\section*{Reflection that does not depend on energy}

\textbf{Student.} Silicon ions enter a thick GaAs target. Faster ions go deeper before they turn round. Why should the chance of coming back out not drop with energy?

\textbf{Lecturer.} Because for one family of cross sections the way back stretches by the same factor as the way in. Let me state the premises first.

\begin{enumerate}
\item The target fills the half-space $x>0$. Its atoms sit at random, with total number density $N$ and fixed fractions $c_j$ of species $j$. The ion enters at $x=0$ with energy $E_0$, at an angle $\alpha<90^\circ$ to the inward normal.
\item The ion flies straight between independent, elastic, binary collisions with atoms at rest. The azimuth of each deflection is uniform.
\item There is no surface barrier. An ion counts as reflected when it first crosses $x=0$ outward. Recoils are not counted.
\item The cross section for losing energy $T$ to an atom of species $j$ is
\begin{equation}
d\sigma_j=C_jE^{-m}T^{-1-m}\,dT,\qquad \tau E\le T\le\gamma_jE,\qquad 0<m<1. \label{eq:cs}
\end{equation}
\item Electrons take no energy. I shall lift this premise later.
\end{enumerate}

Here $\gamma_j=4\mu_j/(1+\mu_j)^2$ is the largest fraction of energy that can be transferred, and $\mu_j=M_j/M_1$ is the ratio of target to ion mass. The fixed small number $\tau$ keeps the collision rate finite.

\textbf{Student.} You have put in a cutoff. Does that not decide the answer in advance?

\textbf{Lecturer.} It is a premise, and it matters that the cutoff is a fraction of the current energy. I shall prove energy independence for each $\tau$. If the coefficients converge as $\tau\to0$, their limits are then energy independent too, because sequences that agree term by term have the same limit. A fixed threshold $T_{\min}$ would be different: it brings in the ratio $T_{\min}/E_0$, on which the coefficients may depend.

\subsection*{The angles}

\textbf{Student.} Reflection is about direction. Where does the deflection angle enter?

\textbf{Lecturer.} Through the conservation laws. Write $t=T/E$. The recoil momentum is the difference between the ion momenta before and after, so the cosine rule gives
\begin{equation}
2M_jT=2M_1E+2M_1(E-T)-4M_1\sqrt{E(E-T)}\,\cos\varphi .
\end{equation}
Divide by $2M_1E$ and solve for the cosine:
\begin{equation}
\cos\varphi=\sqrt{1-t}+\frac{(1-\mu_j)\,t}{2\sqrt{1-t}} . \label{eq:angle}
\end{equation}
The energy has dropped out. The fraction $t$ and the mass ratio fix the deflection $\varphi$.

\textbf{Student.} Then the angles are harmless. But the collision rate still depends on energy.

\textbf{Lecturer.} It does, and in a simple way. Put $T=Et$ and $dT=E\,dt$ into \eqref{eq:cs}:
\begin{equation}
d\sigma_j=C_jE^{-2m}\,t^{-1-m}\,dt . \label{eq:scaled}
\end{equation}
The energy stands in front as a factor, and the distribution of $t$ does not contain it.

\subsection*{A clock that runs with the collisions}

\textbf{Student.} The ion slows down on its way. Each flight is then governed by a different energy, so a scale set by $E_0$ cannot serve for the whole path.

\textbf{Lecturer.} So let us measure the path in a local unit. Define
\begin{equation}
C=\sum_jc_jC_j,\qquad b_j=\frac{c_jC_j}{C},\qquad L(E)=\frac{E^{2m}}{NC},\qquad du=\frac{ds}{L(E)} . \label{eq:clock}
\end{equation}
By \eqref{eq:cs}, $C$ has the dimension of area times energy to the power $2m$, so $L$ is a length and $u$ is a pure number. The probability of a collision with species $j$ and fraction $t$ on a path element $ds$ is
\begin{equation}
Nc_j\,d\sigma_j\,ds=Nc_jC_jE^{-2m}t^{-1-m}\,dt\,L(E)\,du=b_j\,t^{-1-m}\,dt\,du . \label{eq:rate}
\end{equation}
On the clock $u$, collisions arrive at a constant rate whatever the energy. The total rate is
\begin{equation}
\Lambda=\sum_jb_j\int_\tau^{\gamma_j}t^{-1-m}\,dt=\sum_jb_j\,\frac{\tau^{-m}-\gamma_j^{-m}}{m} . \label{eq:lambda}
\end{equation}

\textbf{Student.} A solid has another length, the atomic spacing $N^{-1/3}$. Why does it not spoil the argument?

\textbf{Lecturer.} By the first premise the atoms are at random, and by the second the collisions are independent. The density then enters through $N\,d\sigma_j$ alone, as in \eqref{eq:rate}. An ordered lattice violates the premise and would bring the spacing back.

\subsection*{The whole trajectory}

\textbf{Lecturer.} Let $W(u)$ be the product of the factors $1-t$ from all collisions up to $u$, with $W(0)=1$. Let $\eta(u)$ be the cosine of the angle between the flight direction and the inward normal, with $\eta(0)=\cos\alpha$. The energy is $E=E_0W$, and the depth is
\begin{equation}
x(u)=\int_0^u\eta\,L(E_0W)\,du'=L(E_0)\,X(u),\qquad X(u)=\int_0^u\eta\,W^{2m}\,du' . \label{eq:depth}
\end{equation}

Now look at what fixes $X$. The collision times, species and fractions follow the law \eqref{eq:rate}. The deflections follow from \eqref{eq:angle}, and the azimuths are uniform. None of these contains $E_0$, $N$ or the overall size of $C$. The statistics of $W$, $\eta$ and $X$ are therefore the same at every incident energy.

\textbf{Student.} And the exit?

\textbf{Lecturer.} The factor $L(E_0)$ is positive, so $x$ and $X$ have the same sign. Let $u_*$ be the value of $u$ at which $X$ first passes below zero, and put $u_*=\infty$ if it never does. The fraction of particles reflected and the fraction of incident energy they carry away are
\begin{equation}
R_N=\Pr(u_*<\infty),\qquad R_E=\big\langle W(u_*)\,\mathbf 1_{u_*<\infty}\big\rangle . \label{eq:R}
\end{equation}
The symbol $\mathbf 1$ is one for reflected ions and zero for the others. Both coefficients are built from energy-free quantities, so
\begin{equation}
R_N,\;R_E\ \text{depend on}\ \{\mu_j\},\ \{b_j\},\ m,\ \alpha,\ \tau\ \text{and not on}\ E_0 . \label{eq:result}
\end{equation}
For one target species $b=1$. If the limit $\tau\to0$ exists, what remains is $M_2/M_1$, $m$ and the angle of incidence. Since $W\le1$, we also have $R_E\le R_N\le1$.

\textbf{Student.} Would this work for a thin film?

\textbf{Lecturer.} A film of thickness $d$ has a second surface at $X=d/L(E_0)$. That number changes with energy, so the proof no longer applies. The half-space has no length of its own.

\subsection*{Comparison with an infinite medium}

\textbf{Student.} Range theory often starts from an infinite medium. Could I take the part of the range profile at $x<0$ and call it the reflected fraction?

\textbf{Lecturer.} It gives a lower bound. First we need to know that the ion stops somewhere. The number $n$ of collisions up to $u$ has a Poisson distribution with mean $\Lambda u$. Let $h$ be the mean of $(1-t)^{2m}$ in one collision; $h<1$ because $t\ge\tau$. Then
\begin{equation}
\langle W^{2m}\rangle=\sum_{n=0}^{\infty}e^{-\Lambda u}\frac{(\Lambda u)^n}{n!}\,h^n=e^{-\Lambda(1-h)u} . \label{eq:poisson}
\end{equation}
Integrate over $u$ and multiply by $L(E_0)$: the mean total path is $L(E_0)/[\Lambda(1-h)]$. It is finite, so with probability one the path of an ion is finite and its position tends to an end point.

Now fill $x<0$ with the same material. Up to the first outward crossing nothing has changed, so the fraction that crosses is $R_N$. Sort these ions by their end points:
\begin{equation}
R_N=f_-+f_{\mathrm r} . \label{eq:recross}
\end{equation}
Here $f_-$ is the fraction ending at $x<0$. Each of those ions must have crossed the plane, since it started inward. The term $f_{\mathrm r}$ counts ions that crossed outward but ended at $x\ge0$. In the real half-space they had already left. Hence $R_N\ge f_-$, and recrossing supplies the difference.

\subsection*{Switching on the electrons}

\textbf{Student.} Now restore the electronic loss. I expect fewer ions to return, but is that obvious? A slower ion also collides more often per unit length.

\textbf{Lecturer.} That is a fair objection, and the clock answers it. Replace the fifth premise by a continuous drag without deflection, $-dE/ds=NKE^{1/2}$, with constant $K>0$. Take $m>1/4$ and set $q=2m-1/2>0$. The collision law \eqref{eq:rate} stays as it is, because $du$ uses the current energy. Write $E=E_0Wg$ with $g(0)=1$. Between collisions $W$ is constant, and $dE/du=-NKE^{1/2}L(E)$ becomes
\begin{equation}
\frac{dg}{du}=-\kappa\,W^q g^{1+q},\qquad \kappa=\frac KC\,E_0^{\,q} . \label{eq:ode}
\end{equation}
In a collision $W$ jumps and $g$ does not. Since $d(g^{-q})/du=q\kappa W^q$, integration gives
\begin{equation}
g=\big(1+q\kappa A\big)^{-1/q},\qquad A(u)=\int_0^uW^q\,du' . \label{eq:g}
\end{equation}
The incident energy enters through $\kappa$, which grows with $E_0$.

\textbf{Student.} So energy independence is lost. But which way do the coefficients move?

\textbf{Lecturer.} Compare two strengths $\kappa_2>\kappa_1\ge0$, using the same collisions, fractions and azimuths on the clock $u$. This is permitted because their law does not contain $\kappa$. The scaled depths obey $dX_i=\eta\,(Wg_i)^{2m}du$. Therefore $dX_2=r\,dX_1$, with
\begin{equation}
r=\left(\frac{g_2}{g_1}\right)^{2m}=\left(\frac{1+q\kappa_1A}{1+q\kappa_2A}\right)^{2m/q} . \label{eq:ratio}
\end{equation}
The logarithm of the bracket has the derivative
\begin{equation}
\frac{d}{dA}\ln\frac{1+q\kappa_1A}{1+q\kappa_2A}=\frac{q(\kappa_1-\kappa_2)}{(1+q\kappa_1A)(1+q\kappa_2A)}<0 .
\end{equation}
As $A$ grows with $u$, the positive factor $r$ falls along the path. Integrate by parts, with $X_1(0)=0$:
\begin{equation}
X_2(u)=r(u)X_1(u)+\int_0^uX_1\left(-\frac{dr}{du'}\right)du' . \label{eq:parts}
\end{equation}
Suppose the ion with the weaker drag has not left, so that $X_1\ge0$ up to $u$. Both terms on the right are then nonnegative, and $X_2\ge0$. The ion with the stronger drag has not left either.

\textbf{Student.} In words: the late steps shrink more than the early ones, and the return is made of late steps.

\textbf{Lecturer.} Yes, and \eqref{eq:parts} turns that picture into a proof for every tangled path. An exit under $\kappa_2$ implies an exit under $\kappa_1$, at the same $u$ or earlier. So $R_N$ cannot rise with $\kappa$. The emerging energy fraction is $Wg$, which does not increase along a path, and $g_2<g_1$ at any $u>0$. So $R_E$ falls with $\kappa$ whenever ions are reflected at $\kappa_2$, and it is zero at $\kappa_2$ otherwise. Since $\kappa$ grows as $E_0^{\,q}$, these are also the trends with incident energy.

\subsection*{Silicon on GaAs at two tilts}

\textbf{Student.} I would like a number. Can we get one without following millions of ions?

\textbf{Lecturer.} We can compute the ions that leave after one collision. They are part of all reflected ions, so they give a lower bound. Electronic loss is off again.

The first flight has length $u_1$ on the clock, with probability density $\Lambda e^{-\Lambda u_1}$, and reaches $X=u_1\cos\alpha$. After a deflection $\varphi$ with azimuth $\psi$ the direction cosine is
\begin{equation}
\eta'=\cos\alpha\cos\varphi-\sin\alpha\sin\varphi\cos\psi . \label{eq:dir}
\end{equation}
Set $v=\max(-\eta',0)$ and $w=(1-t)^{2m}$. On the way out the depth falls by $vw$ per unit of $u$. If $v>0$, the ion needs a second free flight of at least $u_1\cos\alpha/(vw)$. The chance of this, averaged over $u_1$, is
\begin{equation}
\int_0^\infty\Lambda e^{-\Lambda u_1}\,e^{-\Lambda u_1\cos\alpha/(vw)}\,du_1=\frac{vw}{vw+\cos\alpha} . \label{eq:escape}
\end{equation}
For $v=0$ the chance is zero, as the right side also says. Averaging over species, fraction and azimuth gives
\begin{equation}
R_N\ge R_N^{(1)}=\frac1{\pi\Lambda}\sum_jb_j\int_\tau^{\gamma_j}dt\,t^{-1-m}\int_0^\pi d\psi\,\frac{vw}{vw+\cos\alpha} . \label{eq:one}
\end{equation}
The matching bound $R_E^{(1)}$ has an extra factor $1-t$ in the integrand, the energy fraction kept by the ion.

\textbf{Student.} What do you put in?

\textbf{Lecturer.} The masses are 28.085 amu for Si, 69.723 amu for Ga and 74.922 amu for As. The rest is an assumed model of a random GaAs target: exponent $m=0.5$, cutoff $\tau=0.01$, collision weight $b_{\mathrm{Ga}}=0.5$ with the remainder for As, and a mean free path $L/\Lambda$ of 2 nm at 20 keV. Equation \eqref{eq:lambda} gives $\Lambda=17.8$. From \eqref{eq:one}:

\begin{center}
\begin{tabular}{lcc}
tilt $\alpha$ & $R_N^{(1)}$ (\%) & $R_E^{(1)}$ (\%)\\ \hline
7$^\circ$ & 0.241 & 0.0719\\
60$^\circ$ & 1.71 & 1.02
\end{tabular}
\end{center}

\textbf{Student.} And at 200 keV?

\textbf{Lecturer.} The mean free path grows to 20.0 nm, and the table stays as it is. The depth of the first collision and the free flight needed to get out both grow by the factor 10. The larger tilt gives the larger bounds, since a smaller deflection already turns the ion outward and the first collision lies less deep.

The plot below shows the deflection $\varphi$ from \eqref{eq:angle} against the energy fraction $t$ for Si on Ga and on As, with the masses held fixed. The horizontal lines mark $90^\circ-\alpha$, the deflection that must be exceeded to turn the ion outward at the most favourable azimuth: 83$^\circ$ at the smaller tilt and 30$^\circ$ at the larger. At the larger tilt the curves pass their line at a much smaller $t$, so a wider range of collisions can send the ion back.

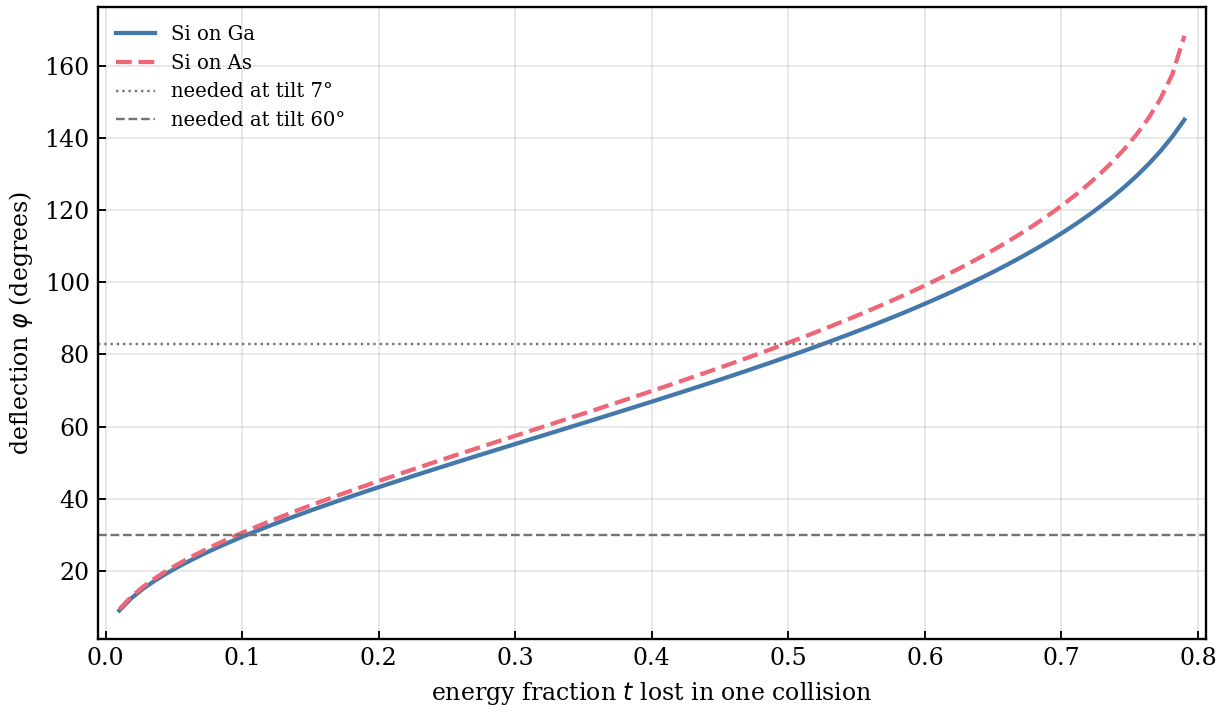

\textbf{Student.} What happens to these bounds when $\tau$ goes to zero?

\textbf{Lecturer.} They go to zero. Escape needs $\varphi>90^\circ-\alpha$, which excludes small $t$, so the integrals in \eqref{eq:one} stay finite while $\Lambda$ diverges. An ion then has many small collisions on its way out, and one-collision paths lose their share. The table therefore bounds the reflection of the model with the stated cutoff. The energy independence in \eqref{eq:result} covers paths with any number of collisions.